**Problem.** Cu(II) is reduced to Cu(0) at a metal electrode, either through Cu(I) in two one-electron steps or by simultaneous transfer of two electrons. Both one-electron steps have reorganisation energy $\lambda$, and the solvent responds linearly. At the overall equilibrium potential the Cu(I) state lies at free energy $D>0$ above the other two. Find the activation free energy of each route and the condition under which the sequential route has the lower one. Cu(0) denotes a neutral atom at the electrode; its incorporation into the metal is left out.

## Premises and conventions

1. The index $n=0,1,2$ counts the electrons transferred, so the copper species has charge number $2-n$. The free energy $G_n$ of state $n$ includes the $2-n$ electrons still in the metal, counted at the Fermi level.
2. One collective solvent coordinate $x$ has the free energy $\tfrac12Kx^2$, with $K>0$. It couples to the copper charge through $-g(2-n)x$, with the same $g>0$ in all three states.
3. The potential is the one at which $G_0=G_2$. This is overall equilibrium for equal populations of the two end states. With this common value as zero, $G_0=G_2=0$ and $G_1=D$.
4. The metal has electron levels at all energies $\varepsilon$ used below, measured from the Fermi level. They are occupied independently with the Fermi probability $f(\varepsilon)$.
5. Electron transfer occurs where the solvent free-energy surfaces of the initial and final states cross. Lowering of the barrier by electronic coupling is left out.

The route with the lower activation free energy, measured from Cu(II), is called favoured. Rates are compared separately in Step 6.

## Step 1: The solvent surfaces

Completing the square in premise 2 gives

$$\tfrac12Kx^2-g(2-n)x=\frac{g^2}{2K}(q-n)^2-\frac{g^2(2-n)^2}{2K},\qquad q=2-\frac{Kx}{g}.$$

The last term does not depend on $x$ and belongs to $G_n$. The surfaces are therefore

$$G_n(q)=G_n+\lambda(q-n)^2,\qquad \lambda=\frac{g^2}{2K}.$$

The reorganisation energy for transferring $m$ electrons is the free energy needed to bring the solvent from the minimum of the initial state to that of the final state, while the charge stays that of the initial state. The minima are $m$ units of $q$ apart, so

$$\Lambda_m=m^2\lambda,\qquad \Lambda_1=\lambda,\qquad \Lambda_2=4\lambda.$$

The factor 4 follows because both electrons displace the same coordinate in the same direction by equal amounts.

## Step 2: Barrier for electrons from given levels

Let $m$ electrons be transferred together in a reaction of free energy $\Delta$, defined for electrons at the Fermi level. If their energies sum to $s=\sum_i\varepsilon_i$, the reaction free energy becomes $\Delta-s$.

Let $y$ be the displacement from the initial minimum, in units of the distance between the two minima. The surfaces cross where

$$\Lambda y^2=\Delta-s+\Lambda(y-1)^2
\quad\Longrightarrow\quad
y=\frac{\Lambda+\Delta-s}{2\Lambda}.$$

The crossing lies above the initial minimum by

$$\Lambda y^2=\frac{(\Lambda+\Delta-s)^2}{4\Lambda}.$$

The levels must also be occupied. The Fermi probability gives the cost $-k_BT\ln f(\varepsilon)=k_BT\ln(1+e^{\varepsilon/k_BT})$, which satisfies

$$\max(\varepsilon,0)\le -k_BT\ln f(\varepsilon)\le \max(\varepsilon,0)+k_BT\ln2 .$$

The term $\max(\varepsilon,0)$ is counted in the barrier, and the bounded remainder is assigned to the prefactor. For several electrons, $\sum_i\max(\varepsilon_i,0)\ge\max(s,0)$, with equality when all $\varepsilon_i=s/m$. The lowest barrier at fixed $s$ is thus

$$W(s)=\max(s,0)+\frac{(\Lambda+\Delta-s)^2}{4\Lambda}.$$

## Step 3: Minimum over the electron levels

The slopes of $W$ are

$$W'(s)=-\frac{\Lambda+\Delta-s}{2\Lambda}\quad(s<0),\qquad
W'(s)=\frac{\Lambda-\Delta+s}{2\Lambda}\quad(s>0).$$

There are three cases:

- If $|\Delta|\le\Lambda$, the slope is negative for $s<0$ and positive for $s>0$. The minimum is at $s=0$.
- If $\Delta>\Lambda$, the slope vanishes at $s=\Delta-\Lambda>0$, where $W=\Delta$.
- If $\Delta<-\Lambda$, the slope vanishes at $s=\Lambda+\Delta<0$, where $W=0$.

Since $W$ is convex, these are global minima. The activation free energy is

$$B(\Lambda,\Delta)=
\begin{cases}
0,&\Delta<-\Lambda,\\[2pt]
\dfrac{(\Lambda+\Delta)^2}{4\Lambda},&|\Delta|\le\Lambda,\\[6pt]
\Delta,&\Delta>\Lambda.
\end{cases}$$

## Step 4: The two routes

**Simultaneous transfer.** Here $\Lambda=4\lambda$ and $\Delta=G_2-G_0=0$, so

$$B_{\mathrm{sim}}=\frac{(4\lambda)^2}{16\lambda}=\lambda .$$

**Sequential transfer, $0<D<\lambda$.** The first step has $\Delta=D$ and the second has $\Delta=-D$. Each barrier, measured from the initial state of its own step, is

$$B_1=\frac{(\lambda+D)^2}{4\lambda},\qquad B_2=\frac{(\lambda-D)^2}{4\lambda}.$$

The second step starts at free energy $D$. Its crossing point, measured from Cu(II), is at

$$D+B_2=\frac{4\lambda D+(\lambda-D)^2}{4\lambda}=\frac{(\lambda+D)^2}{4\lambda}=B_1 .$$

Both crossings have the same height, and hence

$$B_{\mathrm{seq}}=\frac{(\lambda+D)^2}{4\lambda}\qquad(0<D<\lambda).$$

**Sequential transfer, $D\ge\lambda$.** Step 3 gives $B_1=D$ and $B_2=0$. Both steps then require the free energy $D$ measured from Cu(II), so $B_{\mathrm{seq}}=D$.

## Step 5: The condition

For $0<D<\lambda$, the difference factorises:

$$B_{\mathrm{sim}}-B_{\mathrm{seq}}
=\frac{4\lambda^2-(\lambda+D)^2}{4\lambda}
=\frac{(\lambda-D)(3\lambda+D)}{4\lambda}>0 .$$

For $D\ge\lambda$, it is $\lambda-D\le0$. Therefore

$$\boxed{B_{\mathrm{seq}}<B_{\mathrm{sim}}\quad\Longleftrightarrow\quad D<\lambda}$$

under the stated premises with $D>0$. At $D=\lambda$ the two activation free energies are equal.

The surfaces show the same condition directly. Those of Cu(II) and Cu(0) cross at $q=1$, at height $\lambda$. The Cu(I) surface has its minimum at this same $q$, at height $D$. For $D<\lambda$ the intermediate therefore lies below the crossing point of the simultaneous route.

The Cu(II) and Cu(0) curves cross exactly at the minimum of the Cu(I) curve for $D=\lambda$. Plotted are the surfaces $G_n(q)$ in units of $\lambda$, with the Cu(I) surface drawn also for an assumed $D/\lambda=$ 0.2. This lower Cu(I) curve meets the other two at the equal heights $G_n(q)/\lambda=$ 0.36, below their mutual crossing at height $\lambda$.

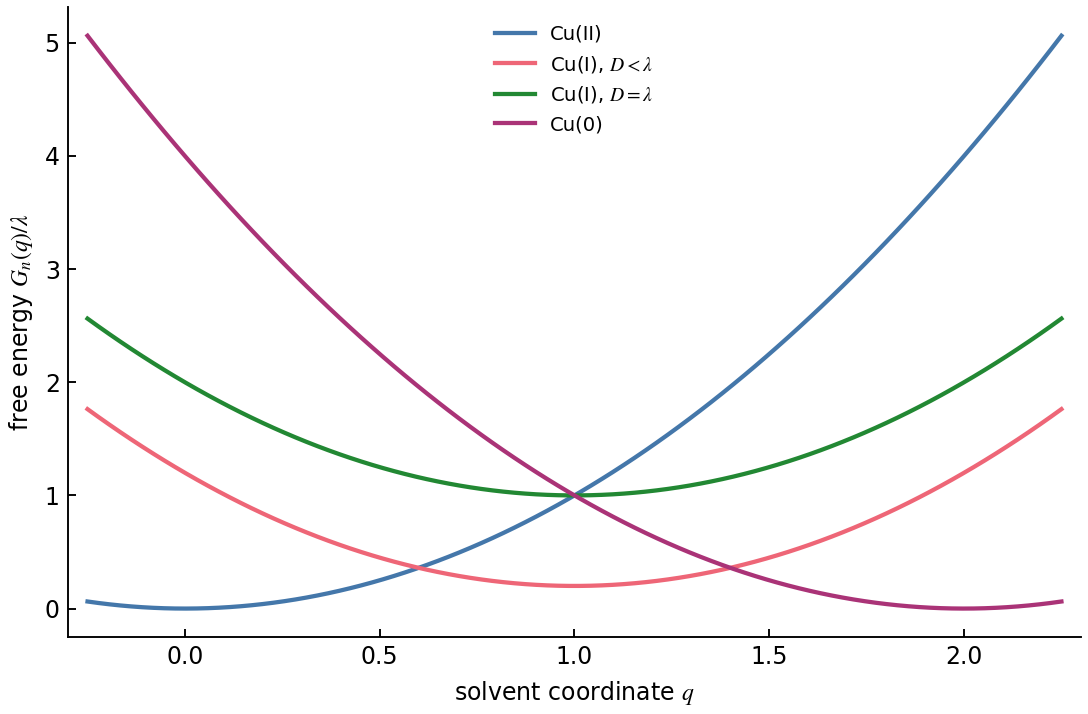

## Step 6: From barriers to rates

Assume that each forward rate constant is $A e^{-B/k_BT}$ with a common prefactor $A$, including that of the simultaneous transfer. Take $0<D<\lambda$. Detailed balance for the first step gives the return rate constant

$$k_{-1}=k_1e^{D/k_BT}=Ae^{-(B_1-D)/k_BT}=Ae^{-B_2/k_BT}=k_2 .$$

Consider the one-way conversion of Cu(II) to Cu(0), without return from Cu(0). With Cu(I) in a steady state,

$$k_1c_0=(k_{-1}+k_2)c_1,$$

where $c_0$ and $c_1$ are the populations of Cu(II) and Cu(I). The rate per Cu(II) is

$$k_{\mathrm{seq}}=\frac{k_2c_1}{c_0}=\frac{k_1k_2}{k_{-1}+k_2}=\frac{k_1}{2}.$$

The factor one half arises because Cu(I) returns to Cu(II) as often as it goes on to Cu(0). The ratio of the two rates is

$$\frac{k_{\mathrm{seq}}}{k_{\mathrm{sim}}}
=\frac12\exp\!\left[\frac{(\lambda-D)(3\lambda+D)}{4\lambda k_BT}\right].$$

The sequential route is faster if the barrier difference exceeds $k_BT\ln2$. For $k_BT\ln2<\tfrac34\lambda$, setting the ratio to one gives the positive threshold

$$D_*=2\sqrt{\lambda(\lambda-k_BT\ln2)}-\lambda .$$

The barrier difference falls as $D$ rises, so the sequential route is faster for $D<D_*$. Since $D_*<\lambda$, equal barriers at $D=\lambda$ do not mean equal rates.

## Numerical illustration: Cu(II) to Cu(0) through Cu(I)

Take a model copper couple at 298 K, with an assumed one-electron reorganisation energy $\lambda=$ 1.0 eV and an assumed intermediate free energy $D=$ 0.2 eV. The common prefactor of Step 6 is also assumed.

Since $D<\lambda$, the formulas of Step 4 give:

| Quantity | Value (eV) |
|---|---:|
| First barrier, $B_1$, from Cu(II) | 0.360 |
| Second barrier, $B_2$, from Cu(I) | 0.160 |
| Second crossing, $D+B_2$, from Cu(II) | 0.360 |
| Simultaneous barrier, $B_{\mathrm{sim}}$ | 1 |

The sequential barrier is lower by 0.640 eV. The rate ratio is

$k_{\mathrm{seq}}/k_{\mathrm{sim}}=$ 3.33 × 10¹⁰.

The threshold for equal rates is $D_*=$ 0.982 eV. The chosen $D$ lies below it, so this model reduces Cu(II) faster through Cu(I) than by simultaneous transfer.